# Finding a hidden energy gap in the bend of a curve

Three d electrons with parallel spins can form a low group of levels, called $^4F$, and a higher one, $^4P$. A field along one axis splits the low group into levels labelled by $M$, the orbital angular momentum along that axis. The Stevens levels are the quick answer: they treat $^4F$ as if $^4P$ did not exist. The figure compares them with a full calculation for the three-electron model, dividing the error by the field strength $A$. The energy gap $\Delta$ between the two groups without a field is not marked anywhere, but the curves contain it.

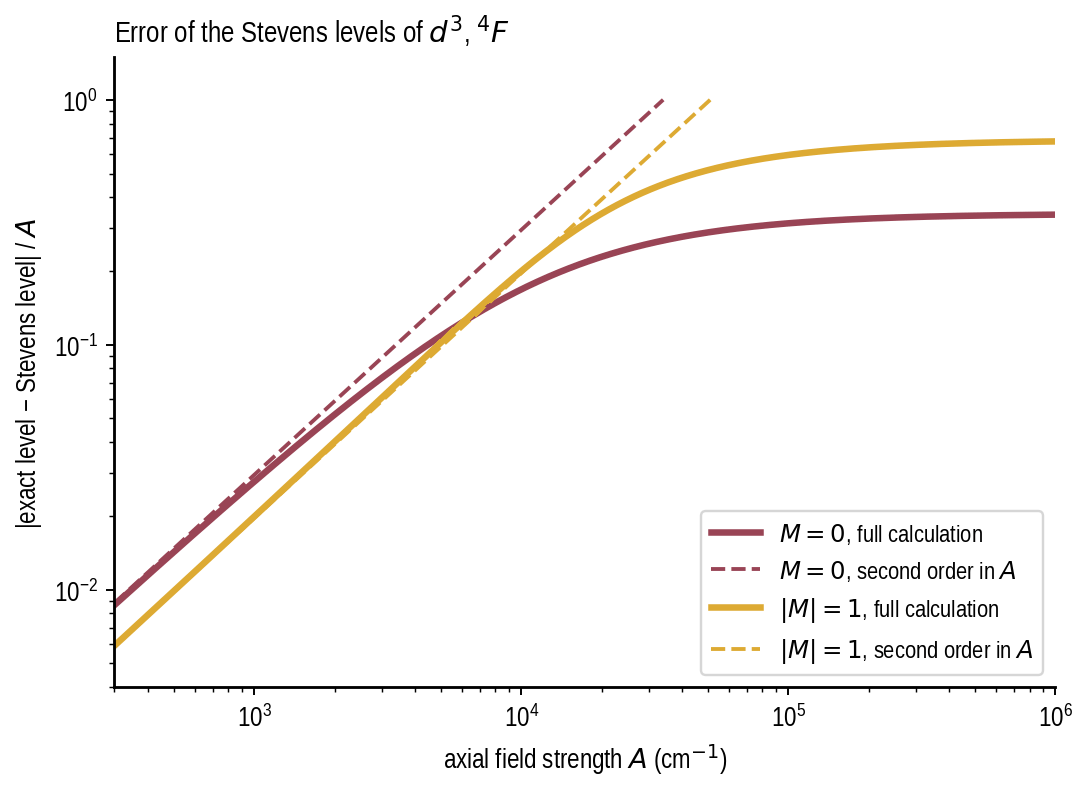

**1. On the left, the solid curves rise one decade per decade.**
Error divided by $A$ grows like $A$, so the error itself grows like $A^2$. The field has to act twice, mixing in the $^4P$ state of the same $M$ and coming back. If the coupling between the two states is $wA$, with $w$ a pure number, the level is pushed down by about $w^2A^2/\Delta$. The dashed lines show this rule. Their height gives only $w^2/\Delta$: a strong coupling across a wide gap looks the same as a weak coupling across a narrow one.

**2. On the right, the solid curves flatten.**
Here the field dwarfs the gap. Every energy that still matters is proportional to $A$, so dividing by $A$ leaves a constant. The plateau therefore depends on the coupling but not on $\Delta$. (Such fields are a mathematical limit of the model, not something an ion would meet.)

**3. Red leaves its dashed line early, while yellow clings to its own.**
The field also changes the distance between the two states before they mix, from $\Delta$ to $\Delta + dA$, where $d$ is another pure number. For two coupled levels, the push times (distance + push) equals the coupling squared. With $y$ for the plotted error, this becomes

$$y\left(\frac{\Delta}{A}+d+y\right)=w^2 .$$

The dashed rule keeps only $\Delta/A$ in the bracket. For red, $d$ is positive and adds to $y$, so the rule soon fails. For yellow, $d$ is negative and small. In weak fields it hardly counts beside the large $\Delta/A$; as $\Delta/A$ shrinks, $y$ grows and cancels more and more of $d$.

**4. The yellow pair crosses.**
Around $A = 5\times10^3$ cm⁻¹ the dashed yellow line peeps out just below the solid one; beyond about $1.5\times10^4$ cm⁻¹ it runs above. Where they cross, the neglected terms cancel exactly: $d+y=0$. The height of the crossing, about 0.23, is thus a direct reading of $-d$.

**5. The yellow plateau now gives the coupling.**
At the far right $\Delta/A$ is negligible and $y$ is about 0.68, so

$$w^2\approx0.68\times(0.68-0.23)\approx0.31 .$$

**6. The end of the yellow dashed line gives the gap.**
That line obeys $y=w^2A/\Delta$, so it reaches $y=1$ where $A=\Delta/w^2$. Read that field strength at its upper end and multiply by 0.31. You should get about 16 000 cm⁻¹. The crossing is the delicate reading: an error of 0.03 in its height shifts the answer by about 1000 cm⁻¹. The gap used in the calculation is 15 986 cm⁻¹. It follows from round model parameters, with spin–orbit coupling and the finer parts of the field left out, so it belongs to no particular material.

**7. The solid curves change order.**
Both have the same $\Delta$, so the higher dashed line must belong to the stronger coupling: red. Its line reaches 1 near $3.4\times10^4$ cm⁻¹, which gives $w^2\approx16\,000/34\,000\approx0.47$. Yet red finishes with the smaller error. Its plateau, near 0.34, explains why:

$$d\approx\frac{0.47}{0.34}-0.34\approx1.0 .$$

For red, the field drives the partner state away by about as much energy as $A$ itself. For yellow, it first brings the partner closer. In a strong field, this difference outweighs red's stronger coupling.